INTERSTITIAL-EMISSION SLOWDOWN OF SiC OXIDATION WITH A FINITE OXIDE SINK

1. Model and conventions

Geometry: one dimension. x = 0 is the SiC/oxide interface, x = X the outer oxide surface. Fluxes count positive towards +x.

R: number of SiC units consumed at the interface per area and time.
R₀: value of R with no interstitials at the interface.
ν: silicon interstitials emitted into the oxide per SiC unit consumed.
C(x): interstitial concentration in the oxide; Cᵢ = C(0).
Cₛ: interface concentration at which the reaction stops.
D: interstitial diffusivity in the oxide.

Premises:
(a) R = R₀(1 − Cᵢ/Cₛ).
(b) The emitted flux νR enters the oxide; none goes into the SiC.
(c) Interstitials are destroyed by Si + O₂ → SiO₂, first order in each partner: loss per volume and time = k C_O C, with C_O the O₂ concentration in the oxide.
(d) C(X) = 0.
(e) C_O is uniform in the oxide and follows Henry's law, C_O = Hp, with p the O₂ pressure.
(f) The profile is steady, and motion of the oxide relative to the interface is left out.
(g) Temperature is fixed; D, Cₛ, ν, k and H do not depend on p.

Setting: p = 1 atm, X = 200 nm.

Assumed parameters of the model system:
R₀ = 10¹² cm⁻² s⁻¹ at 1 atm
ν = 0.1
D = 10⁻¹⁴ cm² s⁻¹
Cₛ = 5 × 10¹⁸ cm⁻³
sink length L_r = 10 nm at the reference pressure p_r = 0.1 atm

The task is to find R at 1 atm. All numerical results below belong to this model system.

Check of premise (e) in the setting. Let carbon leave as CO, so that SiC + 3/2 O₂ → SiO₂ + CO. The interface takes up (3/2 − ν)R of O₂, and the interstitials take up at most νR on the way. The O₂ flux is therefore nowhere larger than 3R/2, and R ≤ R₀. With an assumed product of O₂ diffusivity and outer O₂ concentration P = 10⁹ cm⁻¹ s⁻¹, the relative drop of C_O across the oxide is at most 3R₀X/(2P) = 3.0 %. The model sets this drop to zero.

2. WRONG ATTEMPT (the answer of this section is false)

W1. Steady diffusion with a first-order sink: C″ = C/L².

W2. With C(X) = 0: C = Cᵢ sinh((X − x)/L)/sinh(X/L).

W3. Flux at the interface: νR = (D Cᵢ/L) coth(X/L).

W4. Insert Cᵢ into premise (a):
R = R₀/[1 + (νR₀L/(D Cₛ)) tanh(X/L)].

W5. "L is a property of the oxide. It was 10 nm at 0.1 atm, so it is 10 nm at 1 atm."

W6. X/L = 20, so tanh(X/L) is set to 1. Then νR₀L/(D Cₛ) = 2, and

R = 0.333 R₀ = 3.33 × 10¹¹ cm⁻² s⁻¹. (WRONG)

3. Symptom

Count the interstitials. In a steady state the number destroyed in the oxide cannot exceed the number emitted, since the oxide has no other source.

By premises (c) and (e) the loss coefficient K = k C_O is proportional to p. At the reference pressure it is K_r = D/L_r². At p it is therefore

K = (D/L_r²)(p/p_r).

The profile of the wrong attempt has the integral

∫₀ˣ C dx = Cᵢ L_r tanh(X/(2L_r)), with upper limit x = X,

and its interface value is Cᵢ = (νR L_r/D) tanh(X/L_r). Hence

destroyed/emitted = K ∫C dx/(νR)
= (p/p_r) tanh(X/L_r) tanh(X/(2L_r))
= (p/p_r)[1 − 1/cosh(X/L_r)].

In the setting this ratio is 10.0. The attempt destroys that many interstitials for each one emitted. The balance is violated, so the profile does not solve the problem at 1 atm.

4. The faulty line

The faulty line is W5. W1 to W4 hold for whatever value L has at the pressure in question.

The length in W1 is defined by the loss coefficient:

L = √(D/K) = √(D/(k C_O)) = √(D/(kHp)).

It combines a property of the interstitial in the oxide, D, with the supply of its reaction partner, C_O. Raising p at fixed temperature raises the loss rate and shortens L as p^(−1/2).

5. Mended derivation

M1. Local balance. Diffusion into a slice equals loss in it:

D C″ = k C_O C = kHp C.

M2. Length. Division by D gives C″ = C/L² with

L(p) = √(D/(kHp)) = L_r √(p_r/p).

In the setting L = 3.16 nm.

M3. Profile. The general solution is A sinh((X − x)/L) + B′ cosh((X − x)/L). C(X) = 0 gives B′ = 0, and C(0) = Cᵢ fixes A:

C(x) = Cᵢ sinh((X − x)/L)/sinh(X/L).

M4. Emission. The flux into the oxide is −D C′(0), so

νR = (D Cᵢ/L) coth(X/L),
Cᵢ = (νR L/D) tanh(X/L).

M5. Feedback. Define the slowdown parameter

B = (νR₀L/(D Cₛ)) tanh(X/L).

Then Cᵢ/Cₛ = B R/R₀. Premise (a) becomes R = R₀ − B R, so

R = R₀/(1 + B)
= R₀/[1 + (νR₀L(p)/(D Cₛ)) tanh(X/L(p))], L(p) = √(D/(kHp)).

Also Cᵢ/Cₛ = B/(1 + B), which lies between 0 and 1 for every B > 0, so R stays positive.

M6. Thick oxide. For u = X/L one has 1 − tanh u = 2/(e^(2u) + 1) < 2e^(−2u). Even with the longer length L_r this bound is 8 × 10⁻¹⁸ in the setting, so tanh is set to 1. With L/D = 1/√(DkHp):

R = R₀/[1 + νR₀/(Cₛ√(DkHp))].

The thickness has dropped out. The sink acts on the interface like an outlet of velocity √(DkHp), which grows as √p.

M7. Number. B = 0.632, and

R = 0.613 R₀ = 6.13 × 10¹¹ cm⁻² s⁻¹.

M8. Balance of the mended solution. The destroyed share of the emitted interstitials is now

(K L²/D) tanh(X/L) tanh(X/(2L)) = 1 − 1/cosh(X/L),

because K L²/D = 1. The share leaving through the outer surface is −D C′(X)/(νR) = 1/cosh(X/L). The two shares add up to 1, and the symptom of section 3 is gone.

6. Size of the error in the setting

Quantity                  wrong        mended
L (nm)                    10           3.16
B                         2         0.632
Cᵢ/Cₛ                     0.667        0.387
R/R₀                      0.333        0.613

The wrong rate is too low by 45.6 %.

General form for a thick oxide. Let s = √(p/p_r). The wrong parameter is sB, with B the mended one, so

R_wrong/R = (1 + B)/(1 + sB).

For s > 1 this ratio falls from 1 at B → 0 to 1/s at B → ∞. With s = 3.16 the rate can thus come out too low by at most a factor 3.16, approached when emission controls the rate.

Sign at any thickness. L enters B through L tanh(X/L). With u = X/L,

d[L tanh(X/L)]/dL = (sinh 2u − 2u)/(2 cosh² u) > 0,

since sinh y > y for y > 0. Too long an L gives too large a B and too small an R. Carrying L from a lower to a higher pressure therefore underestimates R; carrying it from a higher to a lower pressure overestimates R.

Role of thickness. For X ≪ L, L tanh(X/L) → X. Then B → νR₀X/(D Cₛ), L cancels, and the slip has no effect: the interstitials reach the outer surface before they are oxidised. The model at 1 atm, with the same R₀, gives:

X (nm)      wrong R/R₀      mended R/R₀      R too low by (%)
1           0.834           0.838            0.48
5           0.520           0.632            18
200         0.333           0.613            46

7. Two consequences of the slip

Pressure order. Add the premise R₀ ∝ p and keep the oxide thick. Define n = d ln R/d ln p.

Mended: R₀L ∝ p^(1/2), so B ∝ p^(1/2) and
n = 1 − B/(2(1 + B)).
n runs from 1 at weak slowdown to 1/2 at strong slowdown.

Wrong: with L fixed, B_wrong ∝ p and
n = 1/(1 + B_wrong).
n runs from 1 to 0, so the rate falsely saturates with pressure.

At 1 atm the mended order is 0.806 and the wrong one 0.333. At strong slowdown the mended rate is R → D Cₛ/(νL) = (Cₛ/ν)√(DkHp). The square root comes from the sink: more O₂ clears the interface faster.

The pressure p is varied in the plot of R, with R₀ ∝ p scaled from its value at 1 atm and with X = 200 nm, ν, D, Cₛ and L_r held fixed. The two curves meet at p_r. Towards high pressure the wrong one levels off below D Cₛ/(νL_r), while the mended one keeps rising.

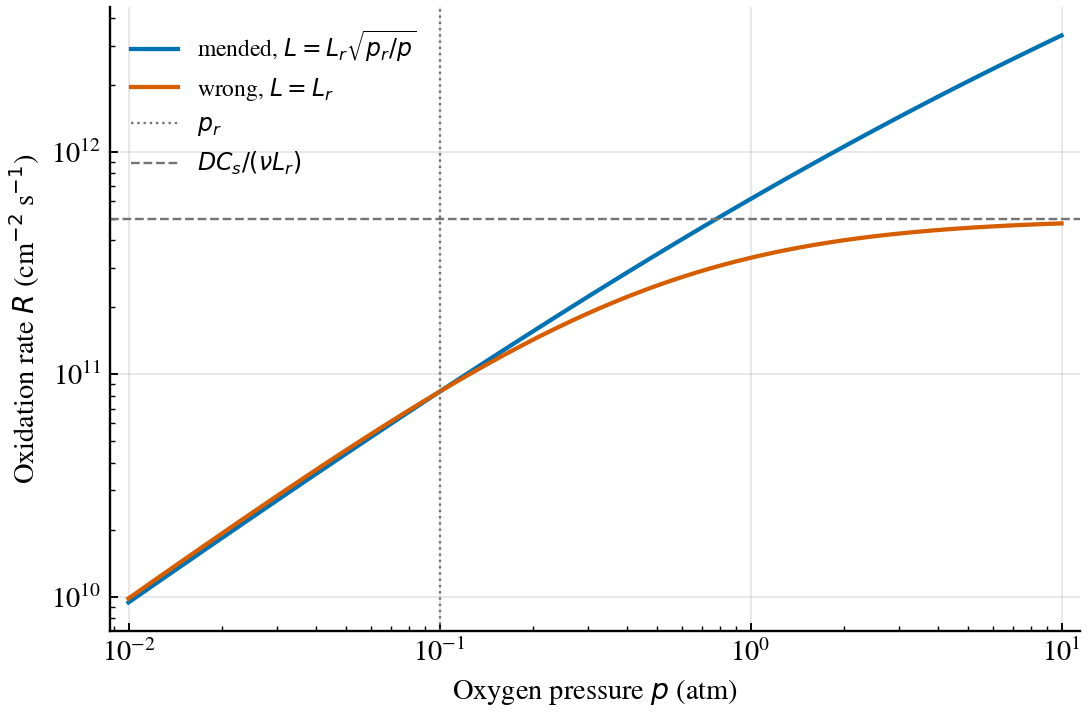

Extracted parameters. Suppose R/R₀ is known at pressure p and Cₛ is sought. Solving the thick-oxide result for Cₛ gives

Cₛ = νR₀L/[D(R₀/R − 1)].

Cₛ is proportional to the L that is inserted. Using L_r at 1 atm turns the model's Cₛ = 5 × 10¹⁸ cm⁻³ into 1.58 × 10¹⁹ cm⁻³, too large by the factor √(p/p_r) = 3.16. The false Cₛ reproduces the rate at 1 atm and hides the slip there. It shows at another pressure, where the fixed L gives the wrong order n.

8. Result

R = R₀/[1 + (νR₀L/(D Cₛ)) tanh(X/L)], with L = √(D/(k C_O)).

When L is known at p_r, insert L_r√(p_r/p) at pressure p. This holds under premises (a) to (g).